# Nucleation barrier of a silicide that emits interstitials: a wrong attempt and its repair

## The model

A Cu₃Si sphere of radius $r$ forms in silicon, emitting $b$ self-interstitials per copper atom. Copper and interstitials are ideal dilute solutes held at concentrations $C$ and $C_I$. The equilibrium interstitial concentration is $C_I^{eq}$, and $C^{eq}$ is the copper concentration in equilibrium with flat, unstrained silicide when $C_I=C_I^{eq}$. The isotropic interface energy $\gamma$, the strain energy $w\ge0$ per precipitate volume, and $b$ are independent of $r$.

As cooling passes 500 °C, assume these model values:

- $C/C^{eq}$ = 50 and $C_I/C_I^{eq}$ = 10
- $b$ = 0.4
- $\gamma$ = 0.5 J/m² and $w$ = 0.1 eV/nm³
- volume per formula unit $\Omega$ = 0.045 nm³

## The wrong attempt

One of the next three lines is faulty. The chemical free energy released per copper atom is

$$\Delta\mu=kT\left[\ln\frac{C}{C^{eq}}-b\ln\frac{C_I}{C_I^{eq}}\right],\tag{1}$$

here 0.199 eV. The driving force per volume is taken as

$$g'=\frac{\Delta\mu}{\Omega}-w.\tag{2}$$

Maximising $-\frac43\pi r^3g'+4\pi r^2\gamma$ gives

$$\Delta G'=\frac{16\pi\gamma^3}{3g'^2},\tag{3}$$

and the wrong answer, 27.2 eV.

**Predict:** what happens if you write the same solid as Cu₆Si₂?

## The symptom

$\Omega$ doubles while $\Delta\mu$ stays fixed, so the barrier becomes 114 eV. Nothing physical has changed: a barrier cannot depend on how a formula is written.

**Predict:** which line is responsible?

## The faulty line

Line (2) divides an energy *per copper atom* by a volume *per formula unit*, which holds three copper atoms. Its units are still energy per volume, so a dimensional check misses the slip.

## The mended derivation

One formula unit forms by

$$3\,\mathrm{Cu}+(1+3b)\,\mathrm{Si}_{\text{lattice}}\rightarrow\mathrm{Cu_3Si}+3b\,I.$$

**Predict:** how much chemical free energy does this release?

The free-energy change vanishes at the equilibrium concentrations. With the chemical potentials of lattice silicon and unstrained silicide fixed, the solute terms give the change

$$-3kT\ln\frac{C}{C^{eq}}+3b\,kT\ln\frac{C_I}{C_I^{eq}}=-3\Delta\mu.$$

The sphere holds $4\pi r^3/(3\Omega)$ formula units. Adding strain and interface energies,

$$\Delta G(r)=-\tfrac43\pi r^3g+4\pi r^2\gamma,\qquad g=\frac{3\Delta\mu}{\Omega}-w.$$

With the volume per copper atom $v=\Omega/3$,

$$g=\frac{kT}{v}\left[\ln\frac{C}{C^{eq}}-b\ln\frac{C_I}{C_I^{eq}}\right]-w.$$

For $g>0$, setting $d\Delta G/dr=-4\pi r^2g+8\pi r\gamma$ to zero locates the maximum:

$$r^*=\frac{2\gamma}{g},\qquad \Delta G^*=\frac{16\pi\gamma^3}{3g^2}.$$

Writing Cu₆Si₂ now doubles both the energy and the volume per formula unit, leaving $g$ unchanged.

## The size of the error

**Predict:** is the wrong barrier three times too high, or more?

Since $g=3g'+2w$, for $g'>0$

$$\frac{\Delta G'}{\Delta G^*}=\left(3+\frac{2w}{g'}\right)^2.$$

The factor is 9 without strain and larger with it. For the model:

| Quantity | Wrong | Mended |
|---|---|---|
| Driving force (eV/nm³) | 4.33 | 13.2 |
| Critical radius (nm) | 1.44 | 0.473 |
| Barrier (eV) | 27.2 | 2.93 |
| Barrier$/kT$ | 408 | 44.0 |

The slip inflates the barrier by a factor of 9.28, making the Boltzmann factor $e^{-\Delta G^*/kT}$ too small by 158 orders of magnitude.

The plot below shows the barrier against the copper supersaturation $C/C^{eq}$ at 500 °C, with $C_I/C_I^{eq}$ = 10 and $b$, $\gamma$ and $w$ held at their model values. The wrong barrier for Cu₃Si lies more than a factor of 9 above the mended one throughout, and writing the solid as Cu₆Si₂ raises it further. The mended derivation gives a single curve for both formulas.

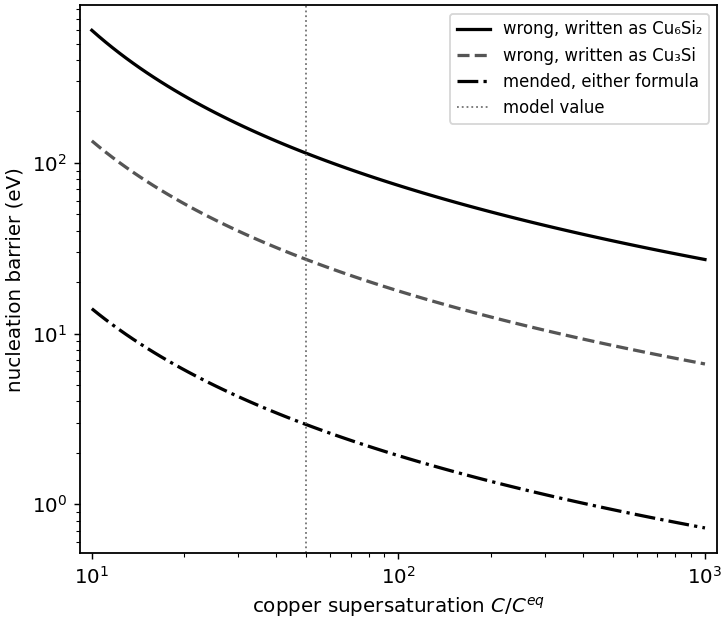

